\section*{The shortest decay length of gap states}

\subsection*{Premises and conventions}

A semiconductor fills the half-space $x>0$, and its interface with a metal is the plane $x=0$. The electrons are independent, and two orbitals per cell describe them: an upper one, which forms the conduction-band edge, and a lower one, which forms the valence-band edge. The state of an electron is a column $\psi(x)=(\psi_1,\psi_2)^{T}$ of the two envelope amplitudes, with probability density $\psi^\dagger\psi$. Energies are measured from midgap, the gap is $E_g$, and $\Delta=E_g/2$. The two-band model is defined by the Hamiltonian
\begin{equation}\label{eq:H}
H=\Delta\,\sigma_z-i\hbar v\,\sigma_x\frac{d}{dx},
\end{equation}
where the constant velocity $v>0$ sets the coupling of the orbitals, and the Pauli matrices are
\begin{equation}
\sigma_x=\begin{pmatrix}0&1\\1&0\end{pmatrix},\quad
\sigma_y=\begin{pmatrix}0&-i\\i&0\end{pmatrix},\quad
\sigma_z=\begin{pmatrix}1&0\\0&-1\end{pmatrix}.
\end{equation}
Spin doubles every state. Units are SI, and $e>0$ is the elementary charge. An amplitude proportional to $\exp(-qx)$ has the \emph{decay constant} $q$ and the \emph{decay length} $1/q$; its probability density decays over $1/(2q)$.

\subsection*{Problem 1. Bands and band-edge mass}

Find the bands of the infinite crystal, and express $v$ through the gap and the band-edge mass $m^*$.

\paragraph{Solution.}
For a plane wave $\psi=u\exp(ikx)$ with a constant column $u$, the equation $H\psi=E\psi$ becomes
\begin{equation}\label{eq:matrix}
\begin{pmatrix}\Delta-E&\hbar vk\\ \hbar vk&-\Delta-E\end{pmatrix}u=0 .
\end{equation}
A nonzero $u$ requires a vanishing determinant, so
\begin{equation}\label{eq:disp}
E^2=\Delta^2+\hbar^2v^2k^2 .
\end{equation}
For real $k$ the positive root is the conduction band, $E\ge\Delta$, and the negative root is the valence band, $E\le-\Delta$.

\begin{quote}
\emph{Stop and predict.} At a fixed gap, does a stronger coupling $v$ make the carriers heavier or lighter?
\end{quote}

Expand the two roots about $k=0$:
\begin{equation}
E=\pm\left(\Delta+\frac{\hbar^2v^2k^2}{2\Delta}+O(k^4)\right).
\end{equation}
The band-edge mass is defined by writing the quadratic term as $\hbar^2k^2/(2m^*)$. Hence
\begin{equation}\label{eq:mass}
m^*=\frac{\Delta}{v^2}=\frac{E_g}{2v^2},\qquad v=\sqrt{\frac{E_g}{2m^*}} .
\end{equation}
A stronger coupling makes the carriers lighter. Electrons and holes have the same mass in this model, and the pair $E_g$, $m^*$ fixes the whole Hamiltonian.

\subsection*{Problem 2. Solutions inside the gap}

For $|E|<\Delta$, find the solution that stays bounded in $x>0$. Find its weight on each orbital and the current that it carries.

\paragraph{Solution.}
Nothing in the step from Eq.~\eqref{eq:matrix} to Eq.~\eqref{eq:disp} requires $k$ to be real.

\begin{quote}
\emph{Stop and predict.} What kind of number is $k$ when $E^2<\Delta^2$?
\end{quote}

Equation~\eqref{eq:disp} now gives $k^2<0$, so $k=\pm iq$ with
\begin{equation}\label{eq:q}
q(E)=\frac{\sqrt{E_g^2/4-E^2}}{\hbar v}.
\end{equation}
The two solutions vary as $\exp(-qx)$ and $\exp(+qx)$. No nonzero combination of them is bounded on the whole line, so the infinite crystal has no state in the gap. In the half-space $x>0$ the first solution is bounded, and we keep it.

To find its column $u$, label the gap energies by an angle $0<\theta<\pi$:
\begin{equation}\label{eq:theta}
E=\Delta\cos\theta,\qquad \hbar vq=\Delta\sin\theta .
\end{equation}
The conduction-band edge is at $\theta\to0$ and the valence-band edge at $\theta\to\pi$. With $k=iq$, the second row of Eq.~\eqref{eq:matrix} gives
\begin{equation}
\frac{u_2}{u_1}=\frac{i\hbar vq}{\Delta+E}=\frac{i\sin\theta}{1+\cos\theta}=i\tan\frac{\theta}{2}.
\end{equation}
Normalized to unit density at $x=0$, the solution is
\begin{equation}\label{eq:tail}
\psi(x)=\begin{pmatrix}\cos(\theta/2)\\ i\sin(\theta/2)\end{pmatrix}\exp(-qx).
\end{equation}
Its weights on the upper and lower orbitals are
\begin{equation}
|u_1|^2=\frac12\left(1+\frac{E}{\Delta}\right),\qquad
|u_2|^2=\frac12\left(1-\frac{E}{\Delta}\right).
\end{equation}
The character of the state thus changes linearly with energy from valence-like to conduction-like, with equal weights at midgap.

The time-dependent Schr\"odinger equation with Eq.~\eqref{eq:H} gives $\partial_t(\psi^\dagger\psi)+\partial_xj=0$, with the probability current
\begin{equation}
j=v\,\psi^\dagger\sigma_x\psi=2v\,\mathrm{Re}(\psi_1^*\psi_2).
\end{equation}
In Eq.~\eqref{eq:tail} one component is real and the other imaginary, so $j=0$.

\subsection*{Problem 3. The largest decay constant}

Find the energy at which $q$ is largest, and write the shortest decay length in terms of $E_g$ and $m^*$. Show that this energy belongs to a branch point of $E(k)$.

\paragraph{Solution.}
Define $q_0=\Delta/(\hbar v)$. The square of Eq.~\eqref{eq:q} can then be written as
\begin{equation}\label{eq:ellipse}
\frac{q^2}{q_0^2}+\frac{E^2}{\Delta^2}=1 .
\end{equation}
This is an ellipse in the plane of $E$ and $q$. The decay constant goes to zero at both band edges and takes its largest value, $q_0$, at $E=0$.

\begin{quote}
\emph{Stop and predict.} The formula $q_0=E_g/(2\hbar v)$ is linear in the gap. Which power of the gap remains if the mass is held fixed in place of $v$?
\end{quote}

At fixed mass, Eq.~\eqref{eq:mass} makes $v$ grow as the square root of the gap. Substitution gives
\begin{equation}\label{eq:q0}
q_0=\frac{E_g}{2\hbar}\sqrt{\frac{2m^*}{E_g}}=\frac{1}{\hbar}\sqrt{\frac{m^*E_g}{2}} .
\end{equation}
The shortest decay length, and the decay length at any other gap energy, are therefore
\begin{equation}\label{eq:lambda}
\boxed{\;\lambda=\frac{1}{q_0}=\hbar\sqrt{\frac{2}{m^*E_g}}\;}\qquad
\frac{1}{q(E)}=\frac{\lambda}{\sqrt{1-E^2/\Delta^2}}\ge\lambda .
\end{equation}
The premises of this result are the two bands of Eq.~\eqref{eq:H}, constant $\Delta$ and $v$, and motion along $x$.

For the last part let $k$ be complex, and put $\kappa=k-iq_0$. Equation~\eqref{eq:disp} factorizes as
\begin{equation}
E^2=\hbar^2v^2(k-iq_0)(k+iq_0)=\hbar^2v^2\,\kappa\,(\kappa+2iq_0).
\end{equation}

\begin{quote}
\emph{Stop and predict.} Carry $k$ once around $iq_0$ on a small circle and follow $E$ continuously. Does $E$ return to its starting value?
\end{quote}

On a circle of radius less than $2q_0$, the phase of $\kappa$ advances by $2\pi$, while the phase of $\kappa+2iq_0$ returns to its starting value. The phase of $E^2$ advances by $2\pi$ and that of $E$ by $\pi$, so $E$ turns into $-E$. The conduction and valence bands are thus two sheets of one function, joined at the square-root branch point $k=iq_0$, where $E=0$. Along the imaginary $k$ axis the energy falls from $\Delta$ to zero as $q$ grows from zero to $q_0$, and continues to $-\Delta$ on the other sheet as $q$ returns to zero.

\subsection*{Problem 4. Two comparisons}

(a) Compare $q$ with the decay constants obtained by continuing each parabolic band edge into the gap separately. (b) Extend Eq.~\eqref{eq:disp} isotropically to three dimensions, and find the decay constant for a real wave vector $k_\parallel$ along the interface.

\paragraph{Solution.}
(a) Putting $k=iq_c$ in $E=\Delta+\hbar^2k^2/(2m^*)$, and $k=iq_v$ in $E=-\Delta-\hbar^2k^2/(2m^*)$, gives
\begin{equation}
q_c^2=\frac{2m^*(\Delta-E)}{\hbar^2},\qquad q_v^2=\frac{2m^*(\Delta+E)}{\hbar^2}.
\end{equation}

\begin{quote}
\emph{Stop and predict.} Does the two-band $q$ lie between $q_c$ and $q_v$, above both, or below both?
\end{quote}

Add the reciprocals and use $\Delta/m^*=v^2$:
\begin{equation}
\frac{1}{q_c^2}+\frac{1}{q_v^2}=\frac{\hbar^2}{2m^*}\,\frac{2\Delta}{\Delta^2-E^2}
=\frac{\hbar^2v^2}{\Delta^2-E^2}=\frac{1}{q^2}.
\end{equation}
The squared decay lengths add, so $q$ lies below both. The ratio $q/q_c=\sqrt{(\Delta+E)/(2\Delta)}$ tends to one at the conduction-band edge and equals $1/\sqrt2$ at midgap. A single parabolic band therefore gives the midgap decay length $\lambda/\sqrt2$ in place of $\lambda$.

The two-band decay constant $q$ is compared with the parabolic values $q_c$ and $q_v$ across the gap in the figure, for the same $E_g$ and $m^*$ and in units of $q_0$, in which the curves depend on neither parameter. Each parabolic curve follows the ellipse~\eqref{eq:ellipse} near its own band edge, but keeps rising to $2q_0$ at the opposite edge. The ellipse stays below both and turns over at the branch point $E=0$, where it reaches $q_0$ and the parabolic curves cross at $\sqrt2\,q_0$.

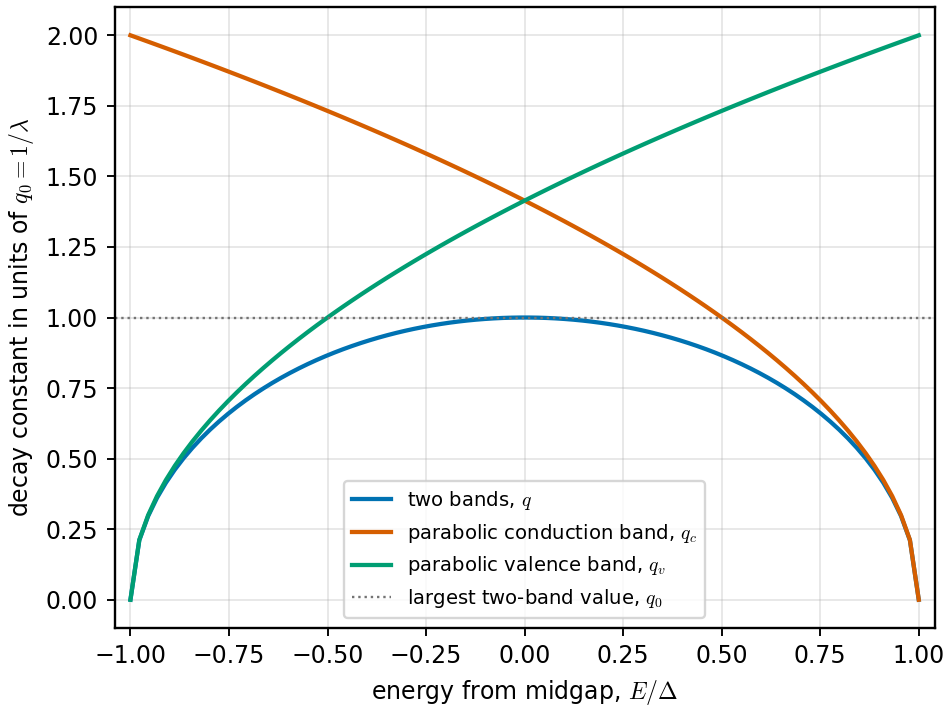

(b) Replace $k^2$ in Eq.~\eqref{eq:disp} by $k_x^2+k_\parallel^2$ and put $k_x=iQ$. Then
\begin{equation}
Q^2=q(E)^2+k_\parallel^2 .
\end{equation}
At a given energy the wave with $k_\parallel=0$ reaches deepest, and its decay constant is $q(E)$. In three dimensions $\lambda$ is thus the minimum, over the gap, of the longest decay length at each energy.

\subsection*{Problem 5. Attaching a metal}

Model the metal in $x<0$ by Eq.~\eqref{eq:H} with $\Delta=0$ and the same $v$, so that it has states at all energies. Send a wave of unit density toward the interface at an energy inside the semiconductor's gap. Find the reflected wave and the tail in $x>0$.

\paragraph{Solution.}
In the metal the eigenvectors of $\sigma_x$ solve the problem. The column $(1,1)^T/\sqrt2$ carries the current $+v$, and $(1,-1)^T/\sqrt2$ carries $-v$. With $k=E/(\hbar v)$, the state in $x<0$ is
\begin{equation}
\psi=\frac{1}{\sqrt2}\begin{pmatrix}1\\1\end{pmatrix}\exp(ikx)
+\frac{r}{\sqrt2}\begin{pmatrix}1\\-1\end{pmatrix}\exp(-ikx).
\end{equation}
In $x>0$ it is the solution~\eqref{eq:tail} multiplied by an amplitude $t$. The wave equation is of first order and its coefficients are finite, so integrating it across $x=0$ shows that both components of $\psi$ are continuous.

\begin{quote}
\emph{Stop and predict.} Use the current found in Problem 2 to predict $|r|$. Will the matching select discrete energies?
\end{quote}

The two matching conditions are
\begin{equation}
\frac{1+r}{\sqrt2}=t\cos\frac{\theta}{2},\qquad
\frac{1-r}{\sqrt2}=it\sin\frac{\theta}{2}.
\end{equation}
Their sum gives $\sqrt2=t\exp(i\theta/2)$, and their difference gives $\sqrt2\,r=t\exp(-i\theta/2)$. Hence
\begin{equation}\label{eq:r}
t=\sqrt2\,\exp(-i\theta/2),\qquad r=\exp(-i\theta).
\end{equation}
The reflection is total, as the vanishing current requires. A solution exists for every $\theta$, so the tails form a continuum across the gap. These are the \emph{metal-induced gap states}. Because the two columns in the metal are orthogonal, the incident and reflected waves add in density without interference:
\begin{equation}\label{eq:density}
\psi^\dagger\psi=\begin{cases}2,&x<0,\\ 2\exp(-2qx),&x>0.\end{cases}
\end{equation}
The matching sets the amplitude of the tail, while its decay constant is that of the semiconductor, Eq.~\eqref{eq:q}.

\subsection*{Problem 6. Counting the gap states}

Treat the contact as a bundle of identical, uncoupled chains along $x$, with $n$ chains per unit area, each described by Problem 5. Find the number $D(E)$ of gap states per unit area and energy in $x>0$, and their mean depth. Find the Fermi level at which the contact is neutral, taking a point to be neutral when half of its states are filled, as in the bulk with a full valence band.

\paragraph{Solution.}
Incident waves of unit density are counted with the measure $dk/(2\pi)=dE/(2\pi\hbar v)$ for each chain and spin direction. Multiplying by Eq.~\eqref{eq:density}, by 2 for spin and by $n$ gives the local density of states in the semiconductor,
\begin{equation}\label{eq:ldos}
\rho(x,E)=\frac{2n}{\pi\hbar v}\exp(-2qx).
\end{equation}

\begin{quote}
\emph{Stop and predict.} At $x=0$ this density is the same for all gap energies. Where in the gap is its integral over $x$ smallest?
\end{quote}

It is smallest where the tail is shortest. The integral and the mean depth are
\begin{equation}\label{eq:D}
D(E)=\int_0^\infty\rho\,dx=\frac{n}{\pi\sqrt{\Delta^2-E^2}},\qquad
\bar x(E)=\frac1D\int_0^\infty x\rho\,dx=\frac{1}{2q}.
\end{equation}
Both have their minimum at the branch point, where $D=2n/(\pi E_g)$ and $\bar x=\lambda/2$. The integral of $D$ over the gap is $n$, or one state per chain.

The reflection phase gives a second derivation of $D$. Close the metal at $x=-L$ with a wall whose reflection phase is independent of energy. By Eq.~\eqref{eq:r}, successive levels then differ by $2\pi$ in the round-trip phase $2kL-\theta$. With spin, the number of levels per unit area and energy is
\begin{equation}
\frac{n}{\pi}\frac{d}{dE}(2kL-\theta)=\frac{2nL}{\pi\hbar v}+\frac{n}{\pi\Delta\sin\theta}.
\end{equation}
The first term is the uniform density in the metal times its length. The second equals $D(E)$ by Eq.~\eqref{eq:theta}.

\begin{quote}
\emph{Stop and predict.} Which Pauli matrix anticommutes with $H$, and what does it do to the energy of a state?
\end{quote}

The matrix $\sigma_y$ anticommutes with both $\sigma_x$ and $\sigma_z$, so $\sigma_yH\sigma_y=-H$ in the metal and in the semiconductor alike. If $\psi$ has the energy $E$, then $\sigma_y\psi$ has the energy $-E$ and the same density at every point. The local density of states is therefore even in $E$, and filling all states below $E=0$ fills half of them at every point. In this model the charge-neutrality level coincides with the branch point.

\subsection*{Problem 7. The interface dipole}

Fill the states up to a sharp Fermi level $E_F$, measured from midgap of the semiconductor behind the tails. Adopt four premises: the tails hold all the net charge in the semiconductor; the opposite charge is a sheet at $x=0$; the relative permittivity $\varepsilon$ is uniform; and the tails keep the form~\eqref{eq:ldos}, their energies moving rigidly with the bands behind them. Without a dipole, let the electron barrier $\Phi=\Delta-E_F$ equal $W-\chi$, the metal's work function minus the semiconductor's electron affinity. Find the slope $S=d\Phi/dW$.

\paragraph{Solution.}
Relative to neutrality, the number density of excess electrons is
\begin{equation}
N(x)=\int_0^{E_F}\rho(x,E)\,dE .
\end{equation}

\begin{quote}
\emph{Stop and predict.} For $E_F>0$ the tails are negatively charged. Does the dipole raise or lower the electron barrier?
\end{quote}

Poisson's equation for the electrostatic potential is $\phi''=eN/(\varepsilon\varepsilon_0)$, with $\phi'\to0$ deep in the semiconductor. One integration gives
\begin{equation}
\phi'(x)=-\frac{e}{\varepsilon\varepsilon_0}\int_x^\infty N(x')\,dx' .
\end{equation}
A second integration, with the order of the two integrals exchanged, gives the rise of the electron's potential energy across the tails:
\begin{equation}
U=-e\,[\phi(\infty)-\phi(0)]=\frac{e^2}{\varepsilon\varepsilon_0}\int_0^\infty xN\,dx
=\frac{e^2}{\varepsilon\varepsilon_0}\int_0^{E_F}D\,\bar x\,dE .
\end{equation}
Equations~\eqref{eq:q} and~\eqref{eq:D} give $D\bar x=n\hbar v/[2\pi(\Delta^2-E^2)]$. With $\hbar v/\Delta=\lambda$, the integral is
\begin{equation}\label{eq:gamma}
U=\gamma\,\Delta\,\mathrm{artanh}\frac{E_F}{\Delta},\qquad
\gamma=\frac{e^2n\lambda}{\pi\varepsilon\varepsilon_0E_g}.
\end{equation}
For $E_F>0$ the bands are lifted and the barrier is raised: $\Phi=W-\chi+U$. Inserting $\Phi=\Delta-E_F$ gives the condition on the Fermi level,
\begin{equation}\label{eq:EF}
E_F+\gamma\,\Delta\,\mathrm{artanh}\frac{E_F}{\Delta}=\Delta-(W-\chi).
\end{equation}
The left side increases monotonically from $-\infty$ to $+\infty$ across the gap, so there is one solution for each $W$. Differentiating with respect to $W$ and using $d\Phi=-dE_F$ gives
\begin{equation}\label{eq:S}
S=\left(1+\frac{\gamma}{1-E_F^2/\Delta^2}\right)^{-1}\le S_0=\frac{1}{1+\gamma}.
\end{equation}
A slope of one means that the barrier follows the work function, and a slope of zero means that the Fermi level is pinned. The pinning is weakest at the branch point, where the gap states are fewest and lie closest to the metal. By Eq.~\eqref{eq:lambda}, $\gamma$ scales as $(m^*)^{-1/2}E_g^{-3/2}$ at fixed $n$ and $\varepsilon$.

\subsection*{Problem 8. A model contact on $\beta$-Ga$_2$O$_3$}

Represent the oxide by a two-band model with an assumed gap of 5~eV, an assumed mass $m^*=0.3\,m_e$, where $m_e$ is the free-electron mass, and an assumed density of 4 chains per nm$^2$. For the screening use two compiled values for Ga$_2$O$_3$ in turn: the room-temperature static dielectric constant along the $a^*$ axis, 10.2 (listed by Gopalan 2020), with $x$ along that axis, and the isotropic high-frequency dielectric constant, 3.57 (listed by Schubert 2016). All results below rest on the assumed parameters and are the model's, as are the equal band-edge masses and the branch point at midgap.

(a) Find the shortest decay length. (b) At $E=0$, $\pm1$~eV and $\pm2$~eV, find the decay length, $D$, and the depth $x_f$ at which the density of a tail has fallen to the fraction $f=0.01$ of its interface value. (c) Find $S_0$. (d) For $W-\chi=1$~eV, find the barrier and the decay length at the Fermi level.

\paragraph{Solution.}
(a) Equation~\eqref{eq:mass} gives $\hbar v=0.797$~eV\,nm. Equations~\eqref{eq:q0} and~\eqref{eq:lambda} then give
\begin{equation}
q_0=3.14\ \mathrm{nm}^{-1},\qquad \lambda=0.319\ \mathrm{nm}.
\end{equation}
The mean depth of a midgap tail is $\lambda/2=0.159$~nm. A single parabolic band of the same mass would give a midgap decay length of 0.225~nm.

(b) Setting $\exp(-2qx_f)=f$ gives $x_f=\ln(1/f)/(2q)$.

\begin{quote}
\emph{Stop and predict.} On moving 1~eV away from midgap, does the decay length grow by more or less than a tenth?
\end{quote}

Equations~\eqref{eq:q} and~\eqref{eq:D} give the following values.
\begin{center}
\begin{tabular}{cccc}
\hline
$E$ (eV) & $1/q$ (nm) & $D$ (eV$^{-1}$nm$^{-2}$) & $x_f$ (nm)\\
\hline
0 & 0.319 & 0.509 & 0.734\\
$\pm1$ & 0.348 & 0.556 & 0.801\\
$\pm2$ & 0.531 & 0.849 & 1.22\\
\hline
\end{tabular}
\end{center}
The growth from the first row to the second is less than a tenth, because the ellipse~\eqref{eq:ellipse} has no term linear in $E$. No gap state of the model falls to the fraction $f$ in less than 0.734~nm.

(c) The two dielectric constants enter through $\gamma$ in Eq.~\eqref{eq:gamma}.

\begin{quote}
\emph{Stop and predict.} Which of the two gives the stronger pinning?
\end{quote}

The static constant gives $\gamma=0.144$ and $S_0=0.874$. The high-frequency constant gives $\gamma=0.411$ and $S_0=0.709$. The smaller permittivity pins more strongly, because the same charge at the same depth produces a larger potential step.

(d) Without the dipole the Fermi level would lie 1.50~eV above midgap. Solving Eq.~\eqref{eq:EF} numerically, and inserting the root in Eqs.~\eqref{eq:S} and~\eqref{eq:lambda}, gives these values.
\begin{center}
\begin{tabular}{lcccc}
\hline
Screening & $E_F$ (eV) & $\Phi$ (eV) & $S$ & $1/q(E_F)$ (nm)\\
\hline
static & 1.29 & 1.21 & 0.836 & 0.373\\
high-frequency & 1.04 & 1.46 & 0.668 & 0.351\\
\hline
\end{tabular}
\end{center}
In both cases the charge in the gap states draws the Fermi level toward the branch point and raises the barrier above $W-\chi$. The stronger pinning brings the decay length at the Fermi level closer to its lower bound, which for this model of $\beta$-Ga$_2$O$_3$ is $\lambda=\hbar\sqrt{2/(m^*E_g)}=0.319$~nm.